# Where a wafer's internal efficiency peaks

Dear Marta,

In the model wafer described below, the carrier density at which the internal efficiency peaks can be found from two lifetimes. The model has three levels: a conduction level, a valence level and one trap level between them.

## The three-level wafer

Let $n$ and $p$ be the densities of free electrons and holes, and $f$ the fraction of traps that hold an electron. The trap density is $N_t$. Light creates pairs uniformly at the rate $G$ per volume. For now the faces are perfectly passivated, so they remove no carriers. I leave out thermal generation, thermal emission from the traps and reabsorption of photons. Then

$$\dot n = G - N_t c_n n(1-f) - Bnp - C_n n^2p - C_p np^2,$$

$$\dot p = G - N_t c_p p f - Bnp - C_n n^2p - C_p np^2,$$

$$\dot f = c_n n(1-f) - c_p p f .$$

Here $c_n$ and $c_p$ are capture coefficients, $B$ is the radiative coefficient, and $C_n$ and $C_p$ are the Auger coefficients for events with two electrons or two holes. All the coefficients are positive constants.

Take a trap that is neutral when empty and negative when filled. With ionised donors $N_D$ and acceptors $N_A$, neutrality reads

$$p + N_D = n + N_A + N_t f .$$

Now choose the compensation so that

$$N_D - N_A = N_t f_*,\qquad f_* = \frac{c_n}{c_n+c_p}.$$

If the wafer starts with $n=p$ and $f=f_*$, the third rate equation gives $\dot f=0$, and the first two give $\dot n=\dot p$. The wafer therefore keeps $n=p$ and $f=f_*$ at every later time, also when $G$ changes. What remains is one equation,

$$\dot n = G - R(n),\qquad R = An + Bn^2 + Cn^3,$$

$$A = \frac{N_t c_n c_p}{c_n+c_p},\qquad C = C_n + C_p .$$

Under these premises the ABC law follows from the three levels without further approximation.

## The peak

The internal efficiency is the radiative share of all recombination:

$$\eta = \frac{Bn^2}{R} = \frac{Bn}{A+Bn+Cn^2}.$$

Measure the density in units of $n_{pk}=\sqrt{A/C}$, so that $x=n/n_{pk}$, and define $Q=B/\sqrt{AC}$. Dividing numerator and denominator by $n\sqrt{AC}$ gives

$$\eta = \frac{Q}{Q+x+1/x} = \frac{Q}{Q+2+(x-1)^2/x}.$$

The square vanishes at $x=1$ and is positive at every other $x>0$. Hence the single maximum lies at $n=n_{pk}$, with

$$\eta_{max} = \frac{Q}{Q+2} = \frac{B}{B+2\sqrt{AC}} .$$

At this density $An=Cn^3$: traps and Auger events remove pairs at equal rates. Both channels are needed for the peak. Without traps, $\eta=B/(B+Cn)$ falls with $n$. Without Auger events, $\eta=Bn/(A+Bn)$ rises with $n$.

## Two lifetimes

Under steady light $G=R$, and the ratio of density to generation rate defines the effective lifetime

$$\tau = \frac{n}{R} = \frac{1}{A+Bn+Cn^2}.$$

Next, add a weak pulse of light to the steady light. It creates equal extra densities $\delta n=\delta p$ and leaves $f=f_*$, so the one-equation form still holds. To first order $\delta\dot n=-R'(n)\,\delta n$, and the extra density decays with the differential lifetime

$$\tau_d = \frac{1}{R'(n)} = \frac{1}{A+2Bn+3Cn^2}.$$

The ratio of the two is

$$\frac{\tau}{\tau_d} = \frac{d\ln R}{d\ln n} = 2 + \frac{x-1/x}{Q+x+1/x}.$$

It is below 2 for $x<1$, equal to 2 at $x=1$ and above 2 for $x>1$. The efficiency therefore peaks at the density where the differential lifetime is half the effective one, whatever the values of $A$, $B$ and $C$.

The height of the peak follows too. Since $Bn_{pk}=QA$ and $Cn_{pk}^2=A$, the effective lifetime at the peak is $\tau_{pk}=1/[A(2+Q)]$. Let $\tau_0=1/A$ be the limit of $\tau$ at low density. Then

$$\eta_{max} = 1 - \frac{2\tau_{pk}}{\tau_0}.$$

## Numbers

The following parameters are assumed; they define a model wafer.

| Parameter | Assumed value |
|---|---|
| $N_t$ | 10¹¹ cm⁻³ |
| $c_n$ | 2 × 10⁻⁸ cm³/s |
| $c_p$ | 5 × 10⁻⁹ cm³/s |
| $B$ | 5 × 10⁻¹⁵ cm³/s |
| $C_n$ | 3 × 10⁻³¹ cm⁶/s |
| $C_p$ | 10⁻³¹ cm⁶/s |

They give a trap filling $f_*$ of 0.800 and a required net donor density of 8.00 × 10¹⁰ cm⁻³. The coefficients of the ABC law are $A$ = 400 s⁻¹ and $C$ = 4.00 × 10⁻³¹ cm⁶/s. The peak density is 3.16 × 10¹⁶ cm⁻³, and $Q$ is 0.395.

The table compares the model with the general statement. The third column divides the radiative rate by the sum of the model's rates. The fourth uses $Q/(Q+x+1/x)$.

| $x$ | $n$ (cm⁻³) | $\eta$ from rates (%) | $\eta$ from $Q$ and $x$ (%) | $\tau$ (ms) | $\tau_d$ (ms) | $\tau/\tau_d$ |
|---|---|---|---|---|---|---|
| 1/4 | 7.91 × 10¹⁵ | 8.51 | 8.51 | 2.15 | 1.80 | 1.19 |
| 1 | 3.16 × 10¹⁶ | 16.5 | 16.5 | 1.04 | 0.522 | 2.00 |
| 4 | 1.26 × 10¹⁷ | 8.51 | 8.51 | 0.135 | 0.0479 | 2.81 |

The two efficiency columns agree. The first and last rows have the same efficiency because $x+1/x$ is unchanged when $x$ becomes $1/x$. Their lifetimes differ, so the lifetime ratio tells you on which side of the peak you are.

How do the two lifetimes reveal the density at which the efficiency peaks? The plot shows $\eta$ and the inverse ratio $\tau_d/\tau$ against $n$ for the model wafer with perfectly passivated faces, with $A$, $B$ and $C$ fixed at the values above. The ratio falls as the density rises, and it crosses 50 % at $n_{pk}$, exactly where $\eta$ has its maximum.

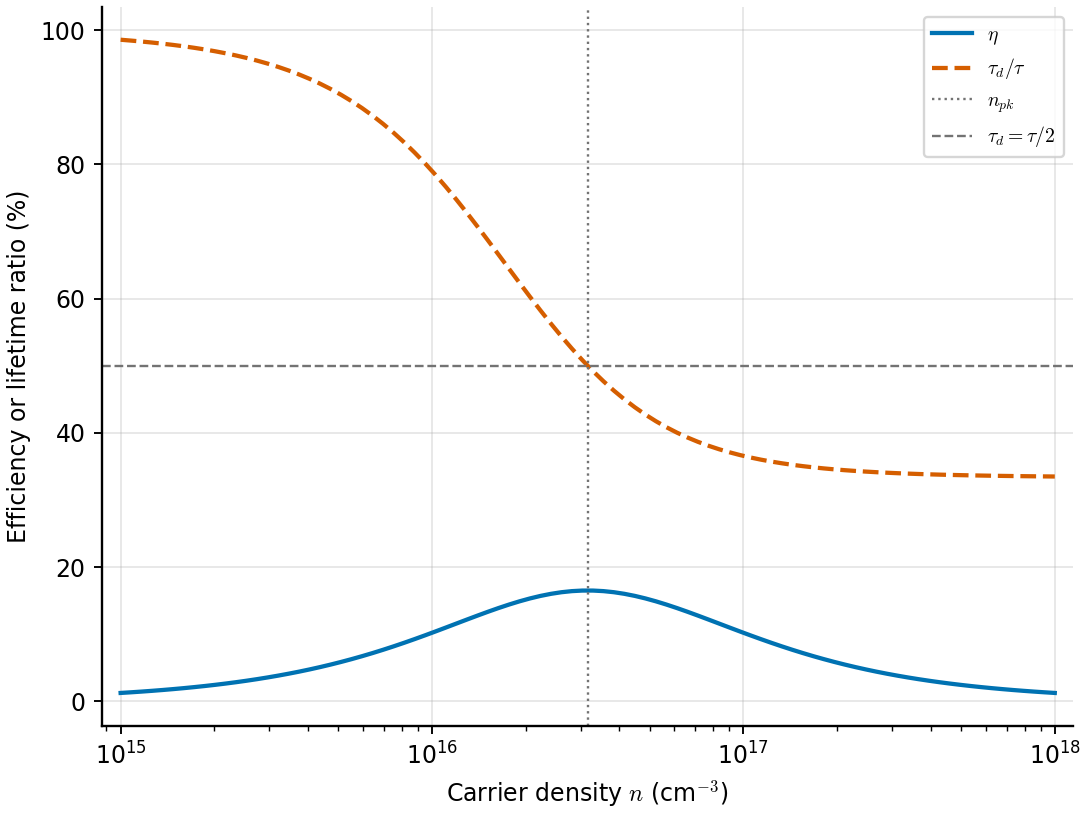

The lifetime route gives the same height. With $\tau_0$ = 2.50 ms and $\tau_{pk}$ = 1.04 ms, the formula $1-2\tau_{pk}/\tau_0$ yields 16.5 %.

## Imperfect passivation

Now let each face remove electrons and holes at the equal rate $Sn$ per area, while the density stays uniform through the thickness $W$. Two faces add a loss $2Sn/W$ per volume to both carrier equations. The condition $n=p$, $f=f_*$ survives, and $A$ is replaced by

$$A_S = A + \frac{2S}{W}.$$

All the formulas above hold with this replacement. Because $n_{pk}$ grows as $\sqrt{A_S}$ while $Q$ falls as $1/\sqrt{A_S}$, poorer passivation moves the peak to higher density and lowers it.

For an assumed $S$ of 10 cm/s and an assumed thickness of 0.2 mm, $A_S$ is 1400 s⁻¹. The peak moves to 5.92 × 10¹⁶ cm⁻³, and its height drops from 16.5 % to 9.55 %.

## What to measure

For a wafer that meets these premises, three steps give the peak:

1. Under steady light, record $\tau=n/G$ over a range of densities.
2. At each density, add a weak pulse and record $\tau_d$. The density where $\tau=2\tau_d$ is $n_{pk}$.
3. Extrapolate $\tau$ to low density for $\tau_0$, and insert it with $\tau_{pk}$ into $\eta_{max}=1-2\tau_{pk}/\tau_0$.

The same readings also give the coefficients: $A=1/\tau_0$, $C=A/n_{pk}^2$ and $B=(1/\tau_{pk}-2A)/n_{pk}$.

Yours,
Jonas